# Largest groove pitch without islands between the grooves

**Student:** When InAs grows on grooved InP(001), how far apart may the grooves lie before islands form between them?

**Lecturer:** Fix a model first. Parallel grooves of pitch $p$ are line sinks at $x=\pm p/2$. The strip between them is a flat wetting layer that incorporates no further atoms. Arsenic is in excess, and $n(x,t)$ is the area density of indium adatoms. They arrive with uniform flux $F$, diffuse with constant coefficient $D$, and desorb after a mean time $\tau$. Islands are taken to be too sparse to capture adatoms. Starting from $n=0$,

$$\frac{\partial n}{\partial t}=D\frac{\partial^2 n}{\partial x^2}+F-\frac{n}{\tau},\qquad \mp D\frac{\partial n}{\partial x}=kn\quad\text{at }x=\pm\frac p2. \tag{1}$$

The grooves capture adatoms with velocity $k$ and emit none. Nucleation sets in where $n$ reaches a density $n_c$, which we hold constant for now. Misfit strain enters through the values of these parameters.

## Dimensions and the ideal limit

**Student:** Dimensional analysis cannot settle this. Even in steady state, with $k$ and $\tau$ infinite, I can form two groups, $n_cp^2$ and $Fp^4/D$.

**Lecturer:** Use linearity as well. Since $n$ is proportional to $F$, the condition $n=n_c$ contains $F$ and $n_c$ through the filling time $t_c=n_c/F$. That selects the ratio of your groups, $p^2/(Dt_c)$, so the limiting pitch is proportional to $\sqrt{Dt_c}$.

For the prefactor, solve $Dn''=-F$ with $n(\pm p/2)=0$:

$$n(x)=\frac{F}{2D}\left(\frac{p^2}{4}-x^2\right),\qquad n(0)=\frac{Fp^2}{8D}.$$

The peak lies on the midline, so the strip stays free of islands for

$$p<p_0=\sqrt{\frac{8Dn_c}{F}}. \tag{2}$$

**Student:** You discarded two parameters to get that.

**Lecturer:** Restore them as the desorption length $\lambda=\sqrt{D\tau}$ and the attachment length $\ell=D/k$. With $u=p/(2\lambda)$ and $b=\ell/\lambda$, the steady solution of (1) is

$$n(x)=F\tau\left[1-\frac{\cosh(x/\lambda)}{\cosh u+b\sinh u}\right]. \tag{3}$$

Define $\varepsilon=t_c/\tau$ and, for $\varepsilon<1$, $Y=1/(1-\varepsilon)$. Then $n(0)=n_c$ becomes $\cosh u+b\sinh u=Y$, a quadratic in $e^u$. Its root with $u>0$ gives

$$p_{\max}=2\lambda\ln\frac{Y+\sqrt{Y^2-1+b^2}}{1+b}. \tag{4}$$

Three groups measure the departure from (2): $\varepsilon$, $\ell/p_0$, and $t_g/t_c$ for a growth time $t_g$. We take them one at a time, with the other two at their ideal limits.

## Desorption

**Student:** Desorption removes adatoms, so it should allow a wider pitch. Is that more than a small shift?

**Lecturer:** For $\ell=0$ the condition is $1-\operatorname{sech}u=\varepsilon$. At small $u$ the left side is $u^2/2-5u^4/24+\dots$, so $u^2=2\varepsilon(1+5\varepsilon/6+\dots)$. Since $2\lambda\sqrt{2\varepsilon}=p_0$,

$$p_{\max}=p_0\left[1+\frac{5}{12}\varepsilon+O(\varepsilon^2)\right].$$

As $\varepsilon$ approaches 1, expand $u=\operatorname{arcosh}Y$ for large $Y$:

$$p_{\max}=2\lambda\left[\ln\frac{2}{1-\varepsilon}-\frac{(1-\varepsilon)^2}{4}+\dots\right].$$

The pitch diverges logarithmically. For $\varepsilon\ge1$ there is no limit, because (3) stays below $F\tau\le n_c$. The two asymptotes of the peak density, $Fp^2/(8D)$ and $F\tau$, cross at $p=\sqrt8\,\lambda$, which equals $p_0$ at $\varepsilon=1$.

## Imperfect grooves

**Student:** And if an adatom reaches a groove but fails to attach?

**Lecturer:** Without desorption, each edge must remove $Fp/2$ atoms per unit length and time. That requires an edge density $Fp/(2k)$, which lifts the whole parabola:

$$n(0)=\frac{Fp^2}{8D}+\frac{Fp}{2k}.$$

The condition becomes $p^2+4\ell p=p_0^2$, so

$$p_{\max}=\sqrt{p_0^2+4\ell^2}-2\ell.$$

Expanding the square root at both ends gives

$$p_{\max}=p_0-2\ell+\frac{2\ell^2}{p_0}+\dots\qquad(\ell\ll p_0),$$

$$p_{\max}=\frac{2kn_c}{F}\left[1-\frac{p_0^2}{16\ell^2}+\dots\right]\qquad(\ell\gg p_0).$$

**Student:** The diffusion coefficient has vanished from the last leading term. How can that be?

**Lecturer:** The parabola's height is $p/(4\ell)$ times the edge density, so in this limit the profile is flat. The pitch then follows from the balance $Fp=2kn_c$ and scales as $F^{-1}$ instead of $F^{-1/2}$. The leading terms $p_0$ and $2kn_c/F=p_0^2/(4\ell)$ cross at $\ell=p_0/4$.

Expressed as fluxes, the two crossovers bound the range of the square-root law:

$$F_{\rm des}=\frac{n_c}{\tau}\ll F\ll F_{\rm att}=\frac{k^2n_c}{2D}.$$

The ratio of these bounds is $\lambda^2/(2\ell^2)$, so the range exists when $\lambda\gg\ell$.

## Finite growth time

**Student:** The shutter might close before the steady state is reached.

**Lecturer:** The steady density minus $n$ obeys the source-free equation and starts nonnegative. By the maximum principle it stays nonnegative, so the steady criterion is sufficient at any time.

For ideal grooves without desorption, expand that difference in the modes $\cos[(2m+1)\pi x/p]$. With $t_D=p^2/(\pi^2D)$,

$$n(0,t)=\frac{Fp^2}{8D}\left[1-\frac{32}{\pi^3}\sum_{m=0}^\infty\frac{(-1)^m}{(2m+1)^3}e^{-(2m+1)^2t/t_D}\right].$$

At $p=p_0$ the relaxation time is $t_D=8t_c/\pi^2$. For $t_g\gg t_c$, keep the slowest mode and solve $n(0,t_g)=n_c$ to first order:

$$p_{\max}\simeq p_0\left[1+\frac{16}{\pi^3}\exp\left(-\frac{\pi^2t_g}{8t_c}\right)\right].$$

For $t\ll t_D$, use the method of images. Each groove removes from the midline a fraction $\operatorname{erfc}[p/(4\sqrt{Ds})]$ of the density deposited a time $s$ earlier, so

$$n(0,t)\simeq Ft-2F\int_0^t\operatorname{erfc}\frac{p}{4\sqrt{Ds}}\,ds.$$

As $t_g$ falls toward $t_c$, reaching $n_c$ requires the subtracted term to vanish, and $p_{\max}$ diverges. For $t_g<t_c$ any pitch is allowed, since $n\le Ft_g<n_c$.

## Numbers

**Student:** What does that give for InAs on InP(001)?

**Lecturer:** Take a model of that surface with the assumed values $D=$ 10⁻⁷ cm²/s, $n_c=$ 10¹¹ cm⁻², $\tau=$ 0.1 s and $k=$ 0.05 cm/s. The results belong to this model. Its lengths are $\lambda=$ 1000 nm and $\ell=$ 20 nm, and its crossover fluxes are $F_{\rm des}=$ 1.00 × 10¹² cm⁻² s⁻¹ and $F_{\rm att}=$ 1.25 × 10¹⁵ cm⁻² s⁻¹.

At $F=$ 5 × 10¹³ cm⁻² s⁻¹, the filling time is 2 ms and $p_0=$ 400 nm. To first order, desorption adds 3.33 nm and imperfect attachment subtracts 40 nm. The resulting estimate is 363 nm, against 365 nm from (4). Changing the flux at fixed $n_c$ gives these steady values:

| $F$ (cm⁻² s⁻¹) | $\varepsilon$ | $\ell/p_0$ | $p_0$ (nm) | $p_{\max}$ from (4) (nm) |
|---|---|---|---|---|
| 2 × 10¹² | 0.500 | 0.0100 | 2000 | 2590 |
| 5 × 10¹³ | 0.0200 | 0.0500 | 400 | 365 |
| 2 × 10¹⁵ | 5.00 × 10⁻⁴ | 0.316 | 63.2 | 34.8 |

At the lowest flux, desorption pushes the limit above $p_0$. The highest flux exceeds $F_{\rm att}$, and there the limit lies below $p_0$.

Changing the flux continuously in (4), with $D$, $n_c$, $\tau$ and $k$ at their assumed values, gives the curve $p_{\max}(F)$, plotted here with the ideal pitch $p_0$ and the attachment limit $2kn_c/F$. It rises steeply above $p_0$ as the flux falls toward $F_{\rm des}=$ 1.00 × 10¹² cm⁻² s⁻¹ at the left edge, and it stays near the square-root law at intermediate fluxes. Around $F_{\rm att}=$ 1.25 × 10¹⁵ cm⁻² s⁻¹, where the two straight lines cross, it bends gradually from the $F^{-1/2}$ law to the $F^{-1}$ law.

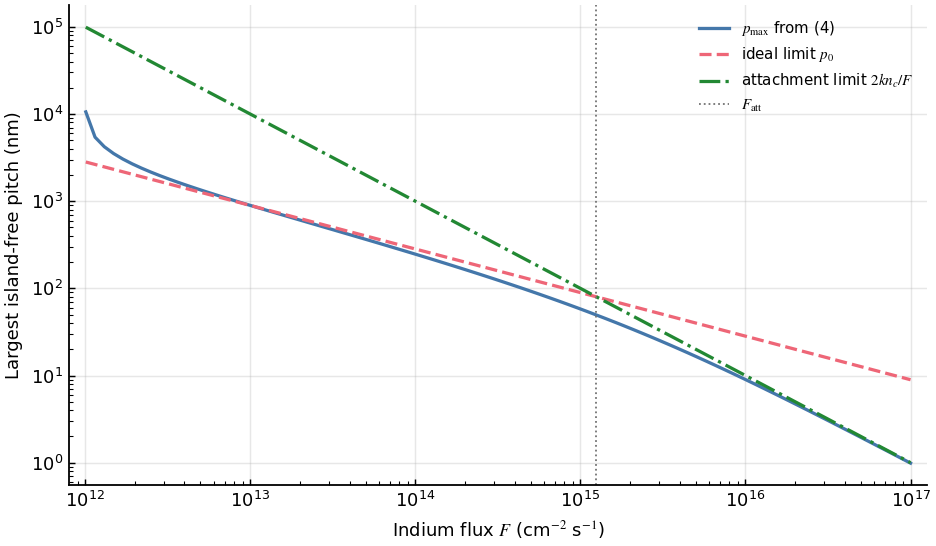

## How sharp is the threshold?

**Student:** I still object to a fixed $n_c$. If nucleation has a rate, slower growth gives it more time.

**Lecturer:** Then replace the threshold by an assumed rate per area, $J=CDn^{i+1}$. Here $i$ is the size of the largest unstable cluster, and $C$ is constant at fixed temperature. Take ideal grooves, no desorption and $t_g\gg t_c$, and deposit a fixed amount $\theta=Ft_g$ per area. The island density on the midline is

$$N=\frac{CD\theta}{F}\,n(0)^{i+1}.$$

Let $N_*$ be the tolerated density. Setting $N=N_*$ defines $n_c=[N_*F/(CD\theta)]^{1/(i+1)}$, and (2) becomes

$$p_0=\sqrt8\left(\frac{N_*}{C\theta}\right)^{1/(2i+2)}\left(\frac DF\right)^{i/(2i+2)},\qquad \frac{N}{N_*}=\left(\frac{p}{p_0}\right)^{2i+2}.$$

The exponent of $D/F$ is $1/2-1/(2i+2)$. It equals $1/4$ for $i=1$ and tends to $1/2$ for large $i$, where $N/N_*$ becomes a sharp threshold at $p_0$.

For an assumed $i=$ 3, dividing the flux by 4 widens the allowed pitch by a factor of 1.68, compared with 2 at fixed $n_c$. Exceeding $p_0$ by 10 % raises the midline island density to 2.14 times $N_*$.